\section*{Read noise from the circular moment of a photon-counting histogram}

\textbf{Student.} A skipper CCD histogram contains two spreads: the pixels hold different numbers of electrons, and the readout adds noise. If I do not know the exposure, I do not see how to separate them.

\textbf{Lecturer.} Take the smallest model pixel that has an unknown exposure. It holds $n=0$ electrons with probability $1-p$ and $n=1$ with probability $p$. A single charge state would leave no probability to be unknown, so two states are the minimum. The readout samples the same charge packet repeatedly without destroying it and averages the samples. Write the averaged reading, in electrons, as
\begin{equation}
x=n+e ,
\label{eq:model}
\end{equation}
where $e$ is Gaussian with mean zero and rms value $s$, and is independent of $n$. I set $s=$ 0.10, the noise of the average. The histogram then has the probability density
\begin{equation}
f(x)=\frac{1}{s\sqrt{2\pi}}\left[(1-p)\,e^{-x^2/(2s^2)}+p\,e^{-(x-1)^2/(2s^2)}\right].
\label{eq:density}
\end{equation}

\textbf{Student.} Its variance is $s^2+p(1-p)$. That is one equation with two unknowns, which is my objection.

\textbf{Lecturer.} So replace the variance by an average that does not respond to $p$. Try $\langle e^{ikx}\rangle$ with a real number $k$ still to be chosen. Independence turns the average of the product into a product of averages:
\begin{equation}
\langle e^{ikx}\rangle=\langle e^{ikn}\rangle\,\langle e^{ike}\rangle
=\left(1-p+p\,e^{ik}\right)e^{-k^2s^2/2}.
\label{eq:char}
\end{equation}

\textbf{Student.} Where does the last exponential come from?

\textbf{Lecturer.} Complete the square in the Gaussian integral:
\begin{equation}
-\frac{e^2}{2s^2}+ike=-\frac{(e-iks^2)^2}{2s^2}-\frac{k^2s^2}{2}.
\end{equation}
Here $e$ is the noise variable. The integrand is analytic and decays at both ends of the strip between the real line and the shifted line, so the shift by $iks^2$ leaves the normalised integral equal to 1. The factor $e^{-k^2s^2/2}$ remains.

\textbf{Student.} The bracket still contains $p$.

\textbf{Lecturer.} Take its squared modulus:
\begin{equation}
\left|1-p+p\,e^{ik}\right|^2=(1-p)^2+p^2+2p(1-p)\cos k
=1-4p(1-p)\sin^2\frac{k}{2}.
\label{eq:bracket}
\end{equation}
For $0<p<1$ this equals 1 when $\sin(k/2)=0$ and is below 1 otherwise. The smallest positive choice is $k=2\pi$. The unknown $p$ then drops out:
\begin{equation}
R\equiv\left|\langle e^{2\pi ix}\rangle\right|=e^{-2\pi^2s^2},
\qquad
s=\sqrt{\frac{-\ln R}{2\pi^2}} .
\label{eq:result}
\end{equation}
Since $R$ falls strictly as $s\ge 0$ grows, each $R$ between 0 and 1 belongs to one value of $s$.

\textbf{Student.} Show me with two different exposures.

\textbf{Lecturer.} Use the assumed probabilities $p=$ 0.1 and $p=$ 0.4 at the same noise. The last two columns come from numerical integration over the density (\ref{eq:density}), followed by the inversion in (\ref{eq:result}).

\begin{center}
\begin{tabular}{ccccc}
$p$ & standard deviation of $x$ & $|\langle e^{i\pi x}\rangle|$ & $R$ & recovered $s$\\
\hline
0.1 & 0.316 & 0.761 & 0.821 & 0.100\\
0.4 & 0.500 & 0.190 & 0.821 & 0.100
\end{tabular}
\end{center}

The standard deviation of $x$ changes with exposure, and so does the moment at $k=\pi$. The moment at $k=2\pi$ does not.

The exposures $p=$ 0.1 and $p=$ 0.4 are compared here with the noise factor $e^{-k^2s^2/2}$ alone, by plotting the modulus $|\langle e^{ikx}\rangle|$ against $k/2\pi$ at fixed $s=$ 0.10. Between $k=0$ and $k=2\pi$ the two exposures give separate curves, both below the noise factor. At $k=2\pi$ both curves touch it, at the common height $R=$ 0.821.

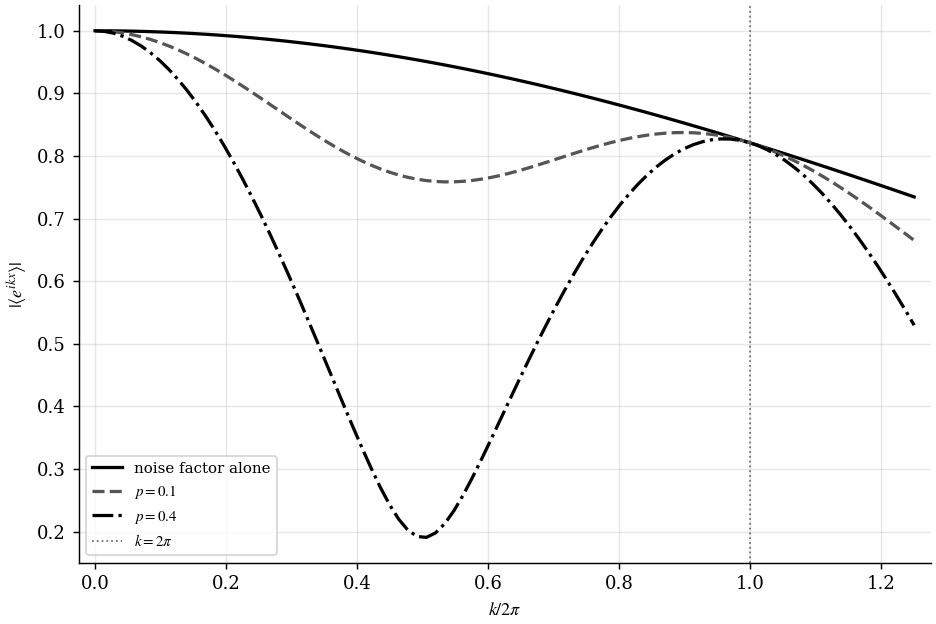

\textbf{Student.} You did not need it, though. The mean of $x$ is $p$, so I can subtract $p(1-p)$ from the variance and get $s^2$.

\textbf{Lecturer.} In this model you can, provided that the zero of the scale is known. Now admit a third state. A pixel with $n=1$ every time has mean 1 and charge variance 0. A pixel with $n=0$ or $n=2$, each with probability one half, also has mean 1, but charge variance 1. The mean no longer tells you what to subtract. For both pixels $e^{2\pi in}=1$ in every reading, so $R$ is unchanged.

\textbf{Student.} Then state the general case, and tell me what the two-state pixel missed.

\textbf{Lecturer.} Let $P_n$ be the probability of $n$ electrons, with $n$ a non-negative integer. Then
\begin{equation}
\langle e^{2\pi in}\rangle=\sum_n P_n\,e^{2\pi in}=\sum_n P_n=1 .
\label{eq:general}
\end{equation}
The two-state version of this line is $(1-p)+p=1$. The noise factor is the same in both cases, so (\ref{eq:result}) carries over unchanged. The small model contains the whole mechanism: on a circle of circumference one electron, all charge states sit at the same point, and the remaining spread is the noise.

\textbf{Student.} Test that on a Poisson exposure, where $n$ has no upper limit.

\textbf{Lecturer.} With mean $\mu$, summing the exponential series gives
\begin{equation}
\langle e^{ikn}\rangle=\exp\left[\mu\left(e^{ik}-1\right)\right],
\qquad
\left|\langle e^{ikn}\rangle\right|=\exp\left[-2\mu\sin^2\frac{k}{2}\right].
\label{eq:poisson}
\end{equation}
For an assumed mean $\mu=$ 2 the modulus is 0.0183 at $k=\pi$. At $k=2\pi$ it is 1 for every $\mu$.

\textbf{Student.} Your scale starts at zero. My histogram has an offset that I may not know.

\textbf{Lecturer.} Add a constant $b$ to every reading. The moment acquires the factor $e^{2\pi ib}$, whose modulus is 1. The offset moves into the phase, and $R$ does not need it. If you used the real part of the moment instead of its modulus, you would need $b$.

\textbf{Student.} By the same reasoning, is the gain irrelevant?

\textbf{Lecturer.} No. Suppose that your calibration reports $x'=(1+\epsilon)x$. Using $k=2\pi$ on $x'$ means using $k=2\pi(1+\epsilon)$ on $x$. Equations (\ref{eq:char}) and (\ref{eq:bracket}) give the noise that you would infer from the two-state pixel:
\begin{equation}
s'^2=(1+\epsilon)^2s^2-\frac{1}{4\pi^2}\ln\left[1-4p(1-p)\sin^2(\pi\epsilon)\right].
\label{eq:gain}
\end{equation}
The exposure has returned through the logarithm. For $\epsilon=$ 0.02 and $p=$ 0.4 the inferred value is $s'=$ 0.1025, above the true 0.10. The Poisson exposure replaces the logarithmic term by a term proportional to its mean:
\begin{equation}
s'^2=(1+\epsilon)^2s^2+\frac{\mu\sin^2(\pi\epsilon)}{\pi^2}.
\label{eq:gainpoisson}
\end{equation}
With the same $\epsilon$ and $\mu=$ 2 this gives $s'=$ 0.1058. The gain must therefore be calibrated before the modulus is taken.

\textbf{Student.} And the Gaussian? Equation (\ref{eq:general}) never used it.

\textbf{Lecturer.} Correct. Integer charge and independence give $R=|\langle e^{2\pi ie}\rangle|$ for any noise distribution. The Gaussian enters when you convert $R$ to $s$. Let the noise be $+s$ or $-s$ with equal probability instead. Its rms value is still $s$, but now $R=|\cos 2\pi s|$. At $s=$ 0.10 this modulus is 0.809, and the Gaussian inversion would return 0.1036.

\textbf{Student.} What if the noise is Gaussian, but its width depends on the charge?

\textbf{Lecturer.} Then independence is lost. If the widths are $s_0$ for the empty pixel and $s_1$ for the occupied one,
\begin{equation}
R=(1-p)\,e^{-2\pi^2s_0^2}+p\,e^{-2\pi^2s_1^2}.
\end{equation}
For $s_0\ne s_1$ this depends on $p$. For $s_0=s_1$ it reduces to (\ref{eq:result}).

\textbf{Student.} I still suspect that you are using the separation of the peaks. Make the noise large enough to merge them.

\textbf{Lecturer.} Take $p=1/2$ and $s=$ 0.55. At the midpoint $x=1/2$ the slope vanishes by symmetry, and the second derivative of $f$ has the sign of $1/(4s^2)-1$. This is negative for $s>1/2$, so the midpoint is a local maximum and not a valley. Numerical integration over this merged density gives $R=$ 0.00255, and the inversion returns $s=$ 0.550. No step of the derivation assigned a pixel to a peak.

\textbf{Student.} That is an average over the density. I have $N$ pixels, and such a small $R$ must drown in the scatter.

\textbf{Lecturer.} Let us compute the price. Take $N$ independent pixels, form the mean of $e^{2\pi ix_j}$, and call its modulus $\hat R$. Set the offset to zero, which leaves the modulus unchanged. To first order in the fluctuations, $\hat R$ varies as the mean of $\cos 2\pi x_j$. The general argument at $k=4\pi$ gives $\langle\cos4\pi x\rangle=e^{-8\pi^2s^2}=R^4$, so
\begin{equation}
\mathrm{Var}(\hat R)=\frac{1}{N}\left[\frac{1+R^4}{2}-R^2\right]=\frac{(1-R^2)^2}{2N}.
\label{eq:var}
\end{equation}
Differentiating (\ref{eq:result}) gives $|ds/dR|=1/(4\pi^2sR)$. With $u=2\pi^2s^2$ and $R=e^{-u}$, the standard error of the inferred noise is
\begin{equation}
\sigma_s=\frac{1-R^2}{4\pi^2sR\sqrt{2N}}
=\frac{s}{\sqrt{2N}}\,\frac{\sinh u}{u}.
\label{eq:error}
\end{equation}

\textbf{Student.} Compared with what?

\textbf{Lecturer.} Compared with an observer who knows $n_j$ for every pixel and also knows the offset. That observer averages $(x_j-n_j)^2$. The average has variance $2s^4/N$, so the first-order error of $s$ is $s/\sqrt{2N}$. The factor $\sinh u/u=1+u^2/6+\cdots$ is the price of using the circular moment instead of that observer's average. All its series terms are positive, so it exceeds 1 for $s>0$. At $s=$ 0.10 it is 1.007; at $s=$ 0.55 it is 32.8.

\textbf{Student.} Put that in pixels.

\textbf{Lecturer.} Ask for a relative standard error $\sigma_s/s=$ 0.01. Equation (\ref{eq:error}) requires
\begin{equation}
N=\frac{1}{2(\sigma_s/s)^2}\left(\frac{\sinh u}{u}\right)^2 .
\end{equation}
This is 5.07 thousand pixels at $s=$ 0.10 and 5.39 million at $s=$ 0.55. The corresponding relative error of $\hat R$ is $2u\,\sigma_s/s$, which is 0.00395 and 0.119 in the two cases. So your objection concerns the number of pixels, not the identity.

\textbf{Student.} Then my first objection fails because I was measuring spread along a line. Along the line, the charge states lie apart. Around the circle, they coincide.

\textbf{Lecturer.} Yes. With integer charge, a calibrated gain and independent Gaussian noise of one width, the two-state pixel and the general pixel have the same circular moment. At $s=$ 0.10 its modulus is $R=$ 0.8209, whatever the exposure.